**Spurious reflection where the mesh spacing changes: a GaN channel model**

A plane wave in a constant potential has nothing to scatter from. On a mesh that changes its spacing, the discretised wave is reflected all the same. This problem computes the reflection, the density error that comes with it, and the coarsest spacing that keeps it below a chosen limit.

**Problem**

Electrons move along x in a one-band model of a GaN channel. The band is parabolic, the effective mass m is the same everywhere, and the potential is constant and set to zero. The stationary Schrödinger equation is discretised by box integration. Node 0 separates a fine mesh on the left from a coarse mesh on the right, and both extend without end. A wave of unit amplitude arrives from the left.

Data:

- kinetic energy E = 1 eV
- effective mass m = 0.2 mₑ (assumed, so the results belong to the model)
- fine spacing a = 0.2 nm
- coarse spacing b = 0.5 nm
- permitted reflection probability R_max = 0.0001
- a second, coarser spacing d = 1 nm, for part (f)

Find:

(a) the reflection amplitude r as a function of E, m, a and b;
(b) the values of r, of the reflection probability R and of the transmission probability T;
(c) the error in the electron density on both sides;
(d) the expansion of r for small spacings, and its value here;
(e) the largest coarse spacing that keeps R at or below R_max, with a unchanged;
(f) what happens when the coarse spacing is d.

**Solution**

**(a) The reflection amplitude**

Define K by K² = 2mE/ħ². The Schrödinger equation becomes

ψ″ + K²ψ = 0.

Its solution exp(iKx) runs through x = 0 unchanged, so the continuum reflection is zero. Any r found below is a mesh error.

*Box equation.* The box of a node reaches halfway to each neighbour. Integrate over it, replace the slopes at the box faces by difference quotients, and take ψ in the box as its value at the node. With spacing h₋ on the left of node j and h₊ on its right,

(ψⱼ₊₁ − ψⱼ)/h₊ − (ψⱼ − ψⱼ₋₁)/h₋ + K² ψⱼ (h₋ + h₊)/2 = 0.   (1)

*Waves on a uniform mesh.* Put h₋ = h₊ = h and ψⱼ = exp(ijθ). Equation (1) gives

2(1 − cos θ) = K²h², or sin(θ/2) = Kh/2.   (2)

For Kh < 2 the phase advance per cell, θ, is real and lies between 0 and π. Written as an energy, (2) is E = ħ²(1 − cos θ)/(mh²). The mesh wave number is q = θ/h, so the group velocity is

v_h = (1/ħ) dE/dq = ħ sin θ/(mh) = ħ s_h/m,

where

s_h = sin θ/h = K √(1 − K²h²/4).   (3)

The last step uses sin θ = 2 sin(θ/2) cos(θ/2). The velocity is positive, so with the time factor exp(−iEt/ħ) the wave exp(ijθ) travels to the right.

*Matching at node 0.* Let θ_a and θ_b be the phase advances on the two sides, and take

- ψⱼ = exp(ijθ_a) + r exp(−ijθ_a) for j ≤ 0,
- ψⱼ = t exp(ijθ_b) for j ≥ 0.

Both expressions hold at j = 0, so t = 1 + r. The remaining condition is (1) at node 0, with h₋ = a and h₊ = b. Split its last term into a part with b/2 and a part with a/2.

The right-hand part is t times

[exp(iθ_b) − 1]/b + K²b/2 = i sin θ_b/b = i s_b,

because cos θ_b − 1 = −K²b²/2 by (2). In the same way, the incident wave contributes −i s_a to the left-hand part and the reflected wave contributes +i s_a r. The sum must vanish:

(1 + r) s_b = (1 − r) s_a.   (4)

Hence

**r = (s_a − s_b)/(s_a + s_b), with s_h = K √(1 − K²h²/4).**   (5)

The premises are constant potential and mass, the box equation (1), and Ka < 2 and Kb < 2. Since s_h is proportional to v_h, the reflection comes from the mismatch of the two mesh velocities. Exchanging a and b changes the sign of r and leaves R = r² as it is.

**(b) Numbers for the given mesh**

K = √(2mE)/ħ = 2.291 nm⁻¹.

Fine side:

- Ka = 0.458, which is below 2
- θ_a = 0.462 rad
- s_a = 2.230 nm⁻¹
- v_a = 1.29 × 10⁶ m/s

Coarse side:

- Kb = 1.15, which is below 2
- θ_b = 1.22 rad
- s_b = 1.878 nm⁻¹
- v_b = 1.09 × 10⁶ m/s

Equation (5) then gives

r = 0.0857, R = r² = 0.00735.

For the transmission, multiply (1) by ψⱼ* and take the imaginary part. The result is that Im(ψⱼ*ψⱼ₊₁)/h has the same value in every cell, where h is the spacing of that cell. On the left this quantity is s_a(1 − r²), and on the right it is s_b t². Therefore

T = (s_b/s_a)(1 + r)² = 1 − R = 0.9927.

The scheme conserves current: what is missing on the right has been sent back to the left.

**(c) Density error**

The continuum density of the incident wave is 1 everywhere, in units of the incident density. On the fine side of the mesh solution it is

|ψⱼ|² = 1 + r² + 2r cos(2jθ_a), j ≤ 0.   (6)

The interference term is of first order in r, while R is of second order. Relative to the phase average 1 + r², the ripple has the amplitude

2r/(1 + r²) = 17.0 %.

Its period is the distance over which 2jθ_a grows by 2π:

πa/θ_a = 1.36 nm.

Here r is positive, so the ripple has a maximum at node 0.

On the coarse side the density is constant and equals

t² = (1 + r)² = 1.179.

It is too large by 17.9 %, although the transmitted current is too small. The two statements agree because current is density times velocity, and v_b is smaller than v_a. A check of the transmission probability alone would therefore understate the error in the charge that is passed to the Poisson equation.

**(d) Small spacings**

Write u = K²a²/4 and w = K²b²/4. To second order,

s_a/K = 1 − u/2 − u²/8, s_b/K = 1 − w/2 − w²/8.

The difference and the sum are

(s_a − s_b)/K = [(w − u)/2] [1 + (u + w)/4],
(s_a + s_b)/K = 2 [1 − (u + w)/4] to the order needed.

Their ratio is [(w − u)/4] [1 + (u + w)/2], or

r ≈ [K²(b² − a²)/16] [1 + K²(a² + b²)/8].   (7)

The first bracket is the leading term. It is proportional to E, so the leading term of R grows as E². It contains the difference of the squared spacings, so refining the fine side further at fixed b makes it larger, towards K²b²/16.

For the given mesh:

- leading term: 0.0689
- with the correction in (7): 0.0820
- full formula (5): 0.0857

The leading term is low by 19.6 %, and the corrected one by 4.32 %.

**(e) Largest permitted coarse spacing**

For b > a, r is positive and grows with b, because s_b falls as b grows. The limit is reached at r = ρ with

ρ = √R_max = 0.0100.

Equation (4) gives s_b = s_a(1 − ρ)/(1 + ρ). Insert (3) on both sides and solve for b:

b_max = (2/K) √{1 − (1 − K²a²/4) [(1 − ρ)/(1 + ρ)]²}.   (8)

The prefactor is 2/K = 0.873 nm, and the result is

**b_max = 0.261 nm.**

This is 1.31 times the fine spacing. The proposed b of 0.5 nm lies above the limit.

**(f) A coarse side that carries no wave**

For the spacing d, Kd = 2.29, which exceeds 2. Equation (2) then has no real θ. In terms of energy, the mesh band of part (a) ends at θ = π, at

E_top = 2ħ²/(md²) = 0.762 eV,

which is below the electron's energy.

Try ψⱼ = t λʲ on the right. Equation (1) gives λ + 1/λ = 2 − K²d². Both roots are real and negative, and their product is 1. The root that decays to the right is

λ = 1 − K²d²/2 + √[(K²d²/2 − 1)² − 1] = −0.344.

In the matching condition, i s_b is replaced by

g = (λ − 1)/d + K²d/2 = (λ − 1/λ)/(2d),

which is real. Condition (4) becomes (1 + r) g = i s_a(1 − r), so

r = (i s_a − g)/(i s_a + g).

Numerator and denominator both have the squared modulus s_a² + g². Hence R = 1: the mesh reflects the whole wave at a place where the continuum reflects nothing. On the coarse side the density falls by the factor λ² = 0.118 from node to node.

How does the reflection grow from the permitted limit to total reflection as the coarse mesh is widened? The plot shows R against b on a logarithmic scale, together with the square of the leading term in (7), for E = 1 eV, m = 0.2 mₑ and a = 0.2 nm. The full result crosses R_max at b_max and climbs steeply to 1 at b = 2/K, where it stays, while the leading term passes this spacing smoothly and remains well below 1.

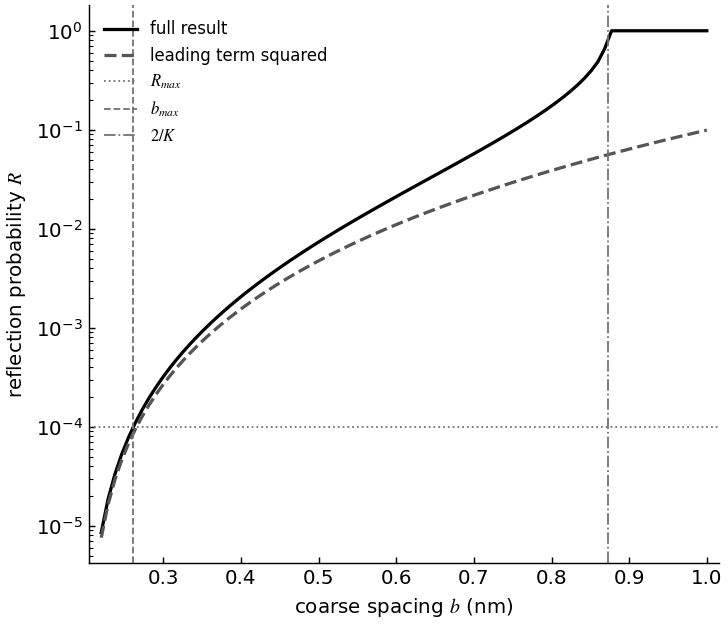

**Results**

- Mesh change from 0.2 nm to 0.5 nm: r = 0.0857, R = 0.00735, T = 0.9927
- Density on the coarse side: 17.9 % too large
- Largest coarse spacing for R ≤ 0.0001: 0.261 nm
- Total reflection for coarse spacings above 2/K = 0.873 nm